> *I have the isotope shifts of the 1s and 2s levels in a one-electron ion. Can I use their ratio to turn a 1s self-energy into a 2s one?*

Not as measured. First calculate the mass shift from the two isotope masses and subtract it for each level: it roughly follows the binding energy, so its 1s/2s ratio is near 4. What remains comes from the changing nuclear radius and follows the electron density close to the nucleus, so its ratio is, to a good approximation, the blue curve. The ratio you need is the red circle, from a one-loop QED calculation with a point nucleus.

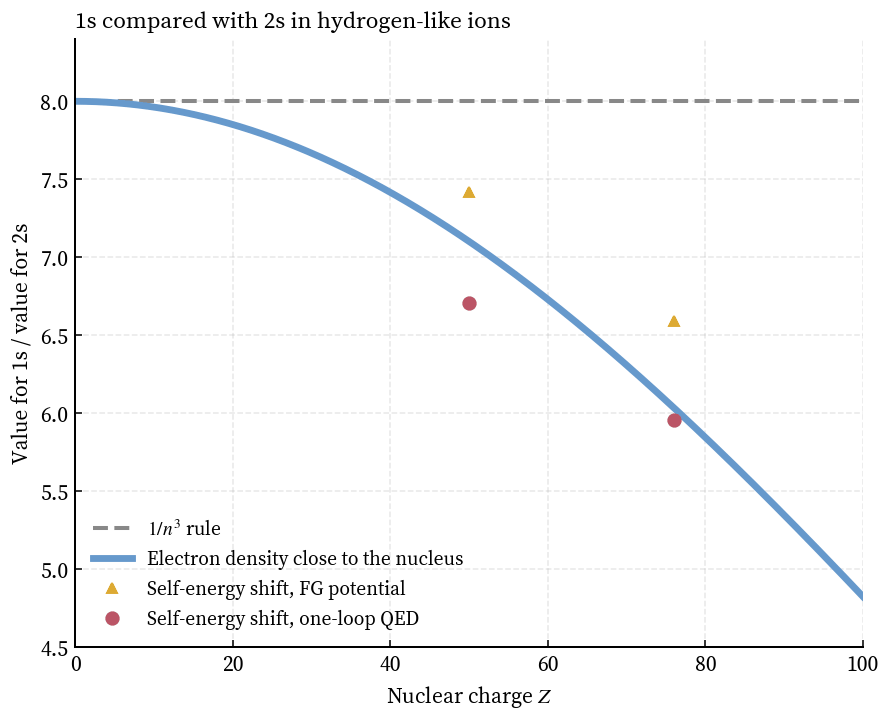

Take $Z=50$, where the calculated 1s self-energy shift is 39.2 eV. The curve stands at about 7.1 and the circle at about 6.7:

- with the density ratio: $39.2/7.1\approx5.5$ eV for 2s
- with the self-energy ratio: $39.2/6.7\approx5.9$ eV

Since $6.7/7.1\approx0.94$, the corrected shortcut comes out about 6 % low.

Now do the same at $Z=76$, starting from 171 eV. Read the two heights there before you divide: the distance between circle and curve tells you almost everything. The error has shrunk to one or two per cent, although both ratios have moved further from the $1/n^3$ value of 8.

I wouldn't turn that into a rule that heavier is better. From $Z=50$ to 76 the curve drops by more than the circles do, which is how the gap closes. If both trends continued, the curve would soon pass below the circles and your error would change sign. Two circles can't tell you whether that happens.

Nothing forces the two ratios to agree, either. The nuclear-size effect samples the electron within a few femtometres. The self-energy has a natural length of $\hbar/mc\approx386$ fm, and its low-frequency part reaches further still, so it also feels how the orbitals differ away from the nucleus.

So, for a 5 % target, I'd accept the density ratio at $Z=76$ and reject it at $Z=50$. Leave the yellow triangles out of this decision: they come from a fitted local potential that approximates the QED result.